\subsection*{Premises and conventions}

I take spinless electrons of mean density $n$ in a plane, at zero temperature and without disorder, and set $\hbar=1$ until the last section. The dispersion is parabolic, with a mass $m^*$ that is a parameter of the model. The pair interaction has the Fourier transform $v(q)\ge 0$, and a uniform background cancels the mean density. I absorb the charge $-e$ into the potentials, so that the kinetic momentum is $-i\nabla-\mathbf A$ and a probe $U$ is a potential energy. The perpendicular field $B$ is held fixed. At filling $1/f$, with $f=2p$ and $p$ a positive integer,
\begin{equation}
\nabla\times\mathbf A\equiv\partial_xA_y-\partial_yA_x=-eB=-\lambda n,\qquad \lambda=2\pi f .
\label{eq:filling}
\end{equation}

Perturbations vary as $e^{iqx-i\omega t}$ with $q>0$, and all responses are retarded. The index $0$ marks the scalar component of a field and the index $1$ its transverse ($y$) component. I define the density response by $\delta\rho=-K_{00}U$. My dynamical premise is the random-phase approximation (RPA) about a uniform, unpaired Fermi sea: the fermions introduced next respond as free particles to the self-consistent fields.

\subsection*{Flux attachment}

With $\theta_{\alpha\beta}$ the polar angle of $\mathbf r_\alpha-\mathbf r_\beta$, I write the electron wave function as
\begin{equation}
\Psi_e=\exp\Big(-if\sum_{\alpha<\beta}\theta_{\alpha\beta}\Big)\Psi .
\end{equation}
Exchanging two particles changes the sum by an odd multiple of $\pi$. Since $f$ is even, the prefactor is unchanged, and $\Psi$ describes fermions, the composite fermions. Moving the prefactor through the kinetic momentum replaces $\mathbf A$ by
\begin{equation}
\mathbf a(\mathbf r_\alpha)=\mathbf A(\mathbf r_\alpha)+f\sum_{\beta\ne\alpha}\nabla_\alpha\theta_{\alpha\beta}.
\end{equation}
Each angle winds by $2\pi$ around a particle, so the curl of the second term is $\lambda\rho$. With \eqref{eq:filling},
\begin{equation}
b\equiv\nabla\times\mathbf a=\lambda(\rho-n)=\lambda\,\delta\rho .
\label{eq:constraint}
\end{equation}
At uniform density $b=0$, and the fermions fill a disc with $k_F=\sqrt{4\pi n}$ and $v_F=k_F/m^*$.

I choose the gauge $\nabla\cdot\mathbf a=0$, impose \eqref{eq:constraint} with a multiplier $a_0$, and use it to express the interaction through $b$. With a test source $J$ the Lagrangian is
\begin{equation}
\begin{split}
L={}&\int d^2r\,\Big[\psi^\dagger(i\partial_t-a_0-U)\psi-\frac{|(-i\nabla-\mathbf a)\psi|^2}{2m^*}+a_0\Big(n+\frac b\lambda\Big)+Ja_1\Big]\\
&-\frac1{2\lambda^2}\int d^2r\,d^2r'\;b(\mathbf r)\,v(\mathbf r-\mathbf r')\,b(\mathbf r').
\end{split}
\end{equation}
The transverse gauge propagator is $D_{11}=a_1/J$ at $U=0$. I vary $a_0$ and $a_1$, integrate by parts and use $b=iqa_1$:
\begin{equation}
\delta\rho=\frac{iq}{\lambda}a_1,\qquad
j_1-\frac{iq}{\lambda}a_0-\frac{v(q)q^2}{\lambda^2}a_1+J=0 ,
\label{eq:motion}
\end{equation}
where $j_1$ is the transverse particle current. The RPA closes these equations through
\begin{equation}
\delta\rho=-\Pi_0\,(a_0+U),\qquad j_1=-\Pi_1a_1 .
\label{eq:closure}
\end{equation}
There are no cross terms, because the reflection $y\to-y$ preserves the Fermi sea, $\delta\rho$ and $a_0$, while it reverses $j_1$ and $a_1$.

\subsection*{Response of the Fermi sea}

For free fermions with occupations $n_{\mathbf k}$ the Kubo formula gives
\begin{equation}
\Pi_0=\int\frac{d^2k}{(2\pi)^2}\,F_{\mathbf k},\qquad
\Pi_1=\frac n{m^*}-\int\frac{d^2k}{(2\pi)^2}\Big(\frac{k_y}{m^*}\Big)^2F_{\mathbf k},\qquad
F_{\mathbf k}=\frac{n_{\mathbf k-\mathbf q/2}-n_{\mathbf k+\mathbf q/2}}{k_xq/m^*-\omega-i0}.
\end{equation}
The term $n/m^*$ comes from the part $-\rho\,\mathbf a/m^*$ of the current. I introduce
\begin{equation}
z=\frac{q}{2k_F},\qquad u=\frac{\omega}{v_Fq},\qquad w_\pm=z\pm(u+i0).
\end{equation}
In each of the two terms of $F_{\mathbf k}$ I shift $\mathbf k$ so that the occupied disc is centred at the origin, and in the second I also reverse $k_x$. With $\xi=k_x/k_F$ the terms become $1/[v_Fq(\xi+w_-)]$ and $1/[v_Fq(\xi+w_+)]$. The $k_y$ integral across the disc gives $2k_F(1-\xi^2)^{1/2}$ in $\Pi_0$ and $\frac23k_F^3(1-\xi^2)^{3/2}$ in $\Pi_1$. Hence
\begin{equation}
\Pi_0=\frac{m^*}{4\pi^2z}\sum_\pm I_1(w_\pm),\qquad
\Pi_1=\frac n{m^*}\Big[1-\frac1{3\pi z}\sum_\pm I_3(w_\pm)\Big],\qquad
I_s(w)=\int_{-1}^1\frac{(1-\xi^2)^{s/2}}{\xi+w}\,d\xi .
\end{equation}

The substitution $\xi=\cos\theta$ gives $I_{-1}=\pi/\sqrt{w^2-1}$ for $w>1$. For $-1<w<1$ this continues to $I_{-1}(w\pm i0)=\mp i\pi/\sqrt{1-w^2}$. The identity $1-\xi^2=(1-w^2)+(w-\xi)(w+\xi)$ yields $I_1=(1-w^2)I_{-1}+\pi w$ and $I_3=(1-w^2)I_1+\pi w/2$, so that
\begin{equation}
I_1(w\pm i0)=\pi\big[w\mp i(1-w^2)^{1/2}\big],\qquad
I_3(w\pm i0)=\pi\big[\tfrac32w-w^3\mp i(1-w^2)^{3/2}\big].
\end{equation}
The term $\frac32w$ cancels the $1$ in the bracket of $\Pi_1$. I write $\Pi_0=(m^*/2\pi)P_0$, $\Pi_1=(n/m^*)P_1$ and $S_\pm=\sqrt{1-(z\pm u)^2}$. For $z+|u|<1$ I then have
\begin{equation}
P_0=1+\frac{i}{2z}(S_--S_+),\qquad
P_1=\frac23z^2+2u^2-\frac{i}{3z}\big(S_-^3-S_+^3\big).
\label{eq:P}
\end{equation}
For small $z$ and $u$, $S_--S_+\simeq2zu$ and $S_-^3-S_+^3\simeq6zu$, with relative corrections of order $z^2$ and $u^2$. Therefore
\begin{equation}
P_0\simeq1+iu,\qquad P_1\simeq\tfrac23z^2+2u^2-2iu .
\label{eq:Psmall}
\end{equation}
In $\Pi_1$ the term $\frac23z^2$ becomes the Landau diamagnetic stiffness $q^2/(24\pi m^*)$, and $-2iu$ becomes the Landau damping $-ik_F\omega/(2\pi q)$.

\subsection*{The gauge propagator}

Inserting \eqref{eq:closure} into \eqref{eq:motion}, I obtain
\begin{equation}
\begin{pmatrix}-\Pi_0&-iq/\lambda\\ iq/\lambda&\Pi_1+vq^2/\lambda^2\end{pmatrix}
\begin{pmatrix}a_0\\a_1\end{pmatrix}
=\begin{pmatrix}\Pi_0U\\J\end{pmatrix}.
\end{equation}
The first row gives $a_0=-U-iqa_1/(\lambda\Pi_0)$. The second row then becomes
\begin{equation}
a_1=D_{11}\Big(J+\frac{iq}{\lambda}U\Big),\qquad
D_{11}^{-1}=\Pi_1+\frac{q^2}{\lambda^2}\Big(v+\frac1{\Pi_0}\Big).
\end{equation}
At $J=0$ the constraint $\delta\rho=iqa_1/\lambda$ gives $K_{00}=(q/\lambda)^2D_{11}$, so the density response and the gauge propagator have the same poles. In terms of \eqref{eq:P},
\begin{equation}
\frac1{K_{00}}=\frac{\lambda^2}{q^2D_{11}}=v(q)+\frac{2\pi}{m^*}\Big[\frac1{P_0}+\frac{f^2P_1}{8z^2}\Big].
\label{eq:full}
\end{equation}

By \eqref{eq:Psmall} the damping term in this bracket is $-if^2u/(4z^2)$. Relative to it, the term $2u^2$ of $P_1$ contributes at order $u$, and the term $-iu$ of $1/P_0$ at order $z^2$. I drop both for $q\ll k_F$ and $|\omega|\ll v_Fq$, and arrive at the Halperin--Lee--Read propagator
\begin{equation}
D_{11}(q,\omega)=\frac{1}{\chi(q)\,q^2-i\,\dfrac{k_F\,\omega}{2\pi q}},\qquad
\chi(q)=\frac1{24\pi m^*}+\frac{v(q)}{(2\pi f)^2}+\frac1{2\pi f^2m^*}.
\label{eq:HLR}
\end{equation}
The first term of $\chi$ is the diamagnetic stiffness. The other two arise because a flux $b$ carries a density $b/\lambda$, which costs interaction energy and energy of compression of the Fermi sea.

\subsection*{The overdamped mode}

Multiplying \eqref{eq:HLR} by $(q/\lambda)^2$, I find
\begin{equation}
K_{00}(q,\omega)=\frac{1}{\lambda^2\chi(q)}\,\frac1{1-i\omega/\Gamma(q)},\qquad
\Gamma(q)=\frac{2\pi\chi(q)}{k_F}\,q^3 .
\label{eq:rate}
\end{equation}
The functions \eqref{eq:P} are analytic near $u=0$, so this form continues to small complex $u$. Since $\chi>0$, its pole $\omega=-i\Gamma$ lies on the negative imaginary axis. For variations slow compared with $v_Fq$, \eqref{eq:rate} is the Fourier transform of
\begin{equation}
\partial_t\,\delta\rho=-\Gamma\,\big[\delta\rho+K_{00}(q,0)\,U\big].
\end{equation}
Once the probe is removed, a density wave therefore decays as $e^{-\Gamma t}$, without oscillating.

If $v(0)$ is finite, so is $\chi(0)$, and $\Gamma\propto q^3$ at small $q$. For the Coulomb interaction in a medium of dielectric constant $\epsilon$, in SI units, $v=e^2/(2\epsilon\epsilon_0q)$ dominates $\chi$ as $q\to0$, and
\begin{equation}
\Gamma\to\frac{e^2\,q^2}{4\pi f^2\epsilon\epsilon_0k_F},
\end{equation}
which is independent of $m^*$. The pole sits at $|u|=2\pi m^*\chi q^2/k_F^2$. This vanishes as $q^2$ in the first case and as $q$ in the second, so at long wavelengths the pole lies inside the range in which I derived \eqref{eq:HLR}.

\subsection*{Compressibility}

At $\omega=0$ I have $S_+=S_-$, so $P_0=1$ and $P_1=\frac23z^2$ for every $q<2k_F$. Equation \eqref{eq:full} gives
\begin{equation}
\frac1{K_{00}(q,0)}=v(q)+\frac{2\pi}{m^*}+\frac{(2\pi f)^2}{24\pi m^*}=\lambda^2\chi(q).
\label{eq:static}
\end{equation}
I define the chemical potential $\mu$ without the Hartree energy, so that equilibrium at long wavelengths requires $U+v\,\delta\rho+(\partial\mu/\partial n)\,\delta\rho=0$. Comparison with \eqref{eq:static} yields
\begin{equation}
\Big(\frac{\partial\mu}{\partial n}\Big)_B=\lim_{q\to0}\Big[\frac1{K_{00}(q,0)}-v(q)\Big]=\frac{2\pi}{m^*}\Big(1+\frac{f^2}{12}\Big).
\end{equation}
The compressibility $n^{-2}\,\partial n/\partial\mu$ is thus finite and nonzero. At $f=2$, $\partial n/\partial\mu=3m^*/(8\pi)$, three quarters of the value for a free Fermi gas of the same mass.

\subsection*{A GaAs bilayer at $1/2+1/2$}

I model the bilayer as two identical planes a distance $d$ apart in a uniform dielectric, without tunnelling. Each has $f=2$ and its own Fermi sea, and each particle carries flux seen by its own layer. The interaction is $e^2/(2\epsilon\epsilon_0q)$ within a layer and $e^{-qd}$ times that between layers. All other terms of the linearised equations are the same in both layers and do not couple them. The sum and difference of the layer fields, divided by $\sqrt2$, therefore decouple. These symmetric ($+$) and antisymmetric ($-$) channels each obey \eqref{eq:full} with
\begin{equation}
v_\pm(q)=\frac{e^2}{2\epsilon\epsilon_0q}\big(1\pm e^{-qd}\big).
\end{equation}
Restoring $\hbar$ and defining $q_s=m^*e^2/(4\pi\epsilon\epsilon_0\hbar^2)$, I get from \eqref{eq:static} and \eqref{eq:rate}
\begin{equation}
\frac1{K^\pm_{00}(q,0)}=\frac{2\pi\hbar^2}{m^*}\,g_\pm,\qquad
\Gamma_\pm=\frac{\hbar\,g_\pm q^3}{4m^*k_F},\qquad
g_\pm=\frac43+\frac{q_s}{q}\big(1\pm e^{-qd}\big).
\label{eq:bilayer}
\end{equation}
As $q\to0$, $g_+\to2q_s/q$ and $g_-\to\frac43+q_sd$. The total density relaxes as $q^2$, and the density difference as $q^3$.

A voltage $V$ between the layers gives them the potential energies $\mp eV/2$ and transfers a density $K_{00}^-eV/2$. The static limit of the antisymmetric channel is therefore a capacitance per area
\begin{equation}
C=\frac{e^2}{2}K^-_{00}(q\to0,0)=\frac{\epsilon\epsilon_0}{d+d_0},\qquad d_0=\frac4{3q_s}.
\end{equation}

I choose $B=$ 8 T and $d=$ 30 nm. For the medium I use the static dielectric constant of GaAs, $\epsilon=$ 12.87 (compiled value at 300 K, Rakita 2019), and carry it over to the zero-temperature model. I assume a composite-fermion mass of 0.5 electron masses, so the rates and the capacitance below are the model's. Each layer has $n=eB/(4\pi\hbar)=$ 9.67 × 10¹⁰ cm$^{-2}$, which gives $k_F=$ 0.110 nm$^{-1}$, and the screening wave number is $q_s=$ 0.734 nm$^{-1}$. Equation \eqref{eq:bilayer} gives:

\begin{center}
\begin{tabular}{ccccc}
\hline
$q/k_F$ & $g_+$ & $g_-$ & $1/\Gamma_+$ (ns) & $1/\Gamma_-$ (ns)\\
\hline
0.0025 & 5310 & 23.3 & 17.1 & 3910\\
0.005 & 2640 & 23.2 & 4.30 & 491\\
0.01 & 1310 & 23.0 & 1.08 & 61.8\\
\hline
\end{tabular}
\end{center}

The expansion parameter $\Gamma_\pm/(v_Fq)$ is largest in the last row, where it is 0.0328 for the symmetric mode and 5.75 × 10⁻⁴ for the antisymmetric one. For that row I also solve $1/K_{00}=0$ numerically on the negative imaginary axis, using \eqref{eq:full} with the unexpanded functions \eqref{eq:P}. The roots give decay rates of 0.9687 $\Gamma_+$ and 0.9994 $\Gamma_-$.

Doubling $q$ from the first row to the second multiplies $\Gamma_+$ by 3.98 and $\Gamma_-$ by 7.97, close to the factors 4 and 8 of the quadratic and cubic laws. The finite compressibility of the two Fermi seas adds $d_0=$ 1.82 nm to the layer separation in $C$, which reduces the capacitance to 0.943 of its geometric value $\epsilon\epsilon_0/d$.

The wave number $q$ runs along the logarithmic axis of the figure, which shows the rates $\Gamma_\pm$ of \eqref{eq:bilayer} at $B=$ 8 T, $d=$ 30 nm and the assumed mass of 0.5 electron masses. The slopes are close to 2 for the total density and 3 for the density difference, so the two rates separate further as $q$ decreases. Both lie below $v_Fq$, but $\Gamma_+$ approaches it as $q$ grows, so the expansion in $\Gamma_\pm/(v_Fq)$ fails first for the symmetric mode.

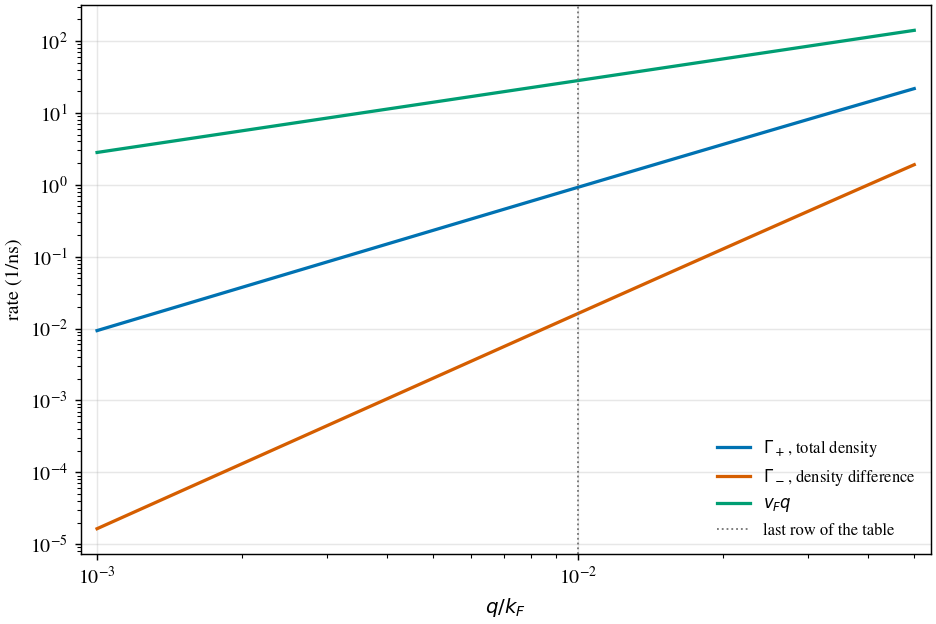

